Can I get wafer height back from overlay readings after imprint?

I have a numerical exercise on a silica template of uniform thickness t = 1 mm, known to a standard error of 0.01 mm. The template is pressed onto a wafer whose height varies sinusoidally along x with a known wavelength λ = 20 mm. I am not given the height amplitude or the position of the crest. The overlay readings u (printed pattern minus target, positive towards +x) were made up for the exercise and rounded to a tenth of a nanometre:

x = 0 mm: u = 2.3 nm
x = 2.5 mm: u = -0.4 nm
x = 5.0 mm: u = -1.8 nm
x = 7.5 mm: u = -2.3 nm
x = 10.0 mm: u = -0.4 nm
x = 12.5 mm: u = 1.6 nm
x = 15.0 mm: u = 3.7 nm
x = 17.5 mm: u = 3.7 nm

Each reading has an independent error of zero mean and standard deviation σ = 0.2 nm, rounding included. There may also be a constant alignment offset. What are the height amplitude and crest position, how uncertain are they, and does the bending shift fit a budget of 1 nm?

ANSWER

The readings give the wafer slope, and the known wavelength turns slope into height.

1. From height to overlay

Let z point upwards, with the template above the wafer and its pattern on the lower face. Write the wafer height as

h(x) = w₀ cos[k(x − x₀)], k = 2π/λ, w₀ > 0,

where x₀ is a crest. I assume that the template conforms fully, that its mid-plane does not stretch, that lines normal to the mid-plane stay straight, normal and of fixed length, and that the wafer targets do not move sideways. I work to first order in the slope h′ = dh/dx.

The mid-plane then follows h, apart from a constant height, and has no sideways displacement at this order. Its upward normal tilts to (−h′, 1). The pattern lies t/2 below the mid-plane, so it moves sideways by

(−t/2)(−h′) = (t/2)h′.

With an alignment offset u₀, the overlay is

u(x) = u₀ − A sin[k(x − x₀)], A = t k w₀/2.

2. Fitting the readings

Expanding the sine makes the model linear in three unknowns:

u = u₀ + a cos(kx) + b sin(kx),
a = A sin(kx₀), b = −A cos(kx₀).

The N = 8 points are equally spaced over one wavelength. Over these points the sums of cos(kx), sin(kx) and their product vanish, while the sums of cos²(kx) and sin²(kx) each equal N/2. Least squares therefore gives

u₀ = (1/N) Σ uⱼ = 0.800 nm
a = (2/N) Σ uⱼ cos(kxⱼ) = 1.38 nm
b = (2/N) Σ uⱼ sin(kxⱼ) = −2.79 nm

Hence A = √(a² + b²) = 3.11 nm. Since a > 0 and b < 0, kx₀ lies in the first quadrant, and

w₀ = A/(kt/2) = Aλ/(πt) = 19.8 nm
x₀ = (1/k) arctan(−a/b) = 1.46 mm

The crest repeats every λ.

The overlay u is plotted against position x over one wavelength, λ = 20 mm, with the readings as points and the least-squares fit as a curve. At the crest x₀, where the wafer slope is zero, the fitted curve falls through the offset u₀ = 0.800 nm.

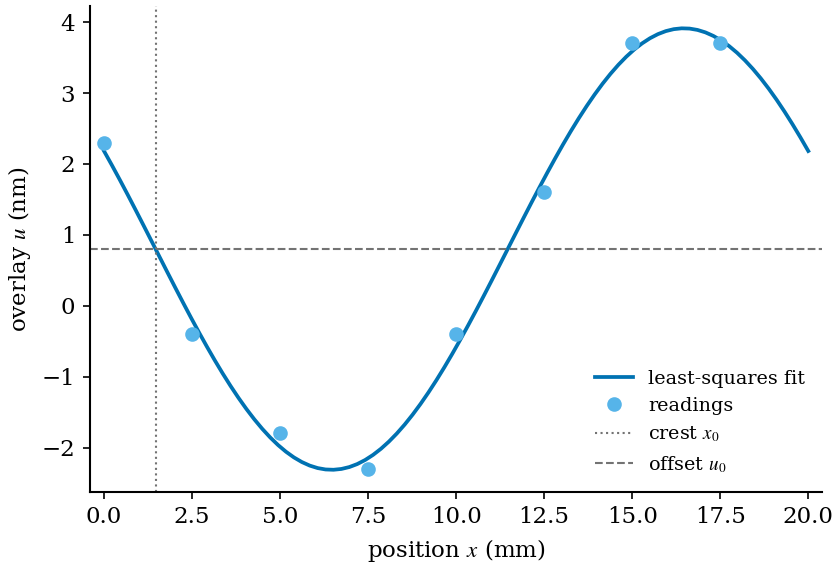

3. How the errors carry through

Because a is a weighted sum of independent readings,

var(a) = (2/N)² σ² Σ cos²(kxⱼ) = 2σ²/N.

The same holds for b, and the covariance of a and b is zero. To first order in the errors,

δA = (a δa + b δb)/A,

so σ_A = σ√(2/N) = 0.10 nm. The error in the angle kx₀ is σ_A/A, which gives

σ(x₀) = σ_A/(kA) = 0.10 mm.

The thickness error is independent of the readings and enters w₀ through 1/t:

σ(w₀)/w₀ = √[(σ_A/A)² + (σ_t/t)²].

The two terms under the root are the squares of 3.2% and 1.0%. The result is

w₀ = 19.8 ± 0.7 nm (one standard deviation).

4. Checking the fit

The squared residuals divided by σ² sum to χ² = 5.0. Eight readings minus three fitted parameters leave ν = 5 degrees of freedom. For Gaussian errors χ² then has mean ν and standard deviation √(2ν) = 3.2, so the readings agree with the model within one standard deviation.

5. What the readings cannot tell you

Adding a constant height changes no reading. Adding a uniform tilt γx to h adds the constant tγ/2 to u, which looks the same as an alignment offset. So u₀ cannot separate tilt from misalignment, but w₀ and x₀ are unaffected.

6. The overlay budget

The slope amplitude is

k w₀ = A/(t/2) = 6.23 nm of height per mm.

The wavelength has cancelled: for a given thickness, the bending shift fixes the slope. A budget U = 1 nm for the amplitude A requires

k w₀ ≤ U/(t/2) = 2 nm per mm.

At your wavelength this means w₀ ≤ Uλ/(πt) = 6.37 nm. The fitted wafer exceeds that limit, so it fails the budget even after u₀ is removed. At twice the wavelength, the same budget would allow twice the height amplitude.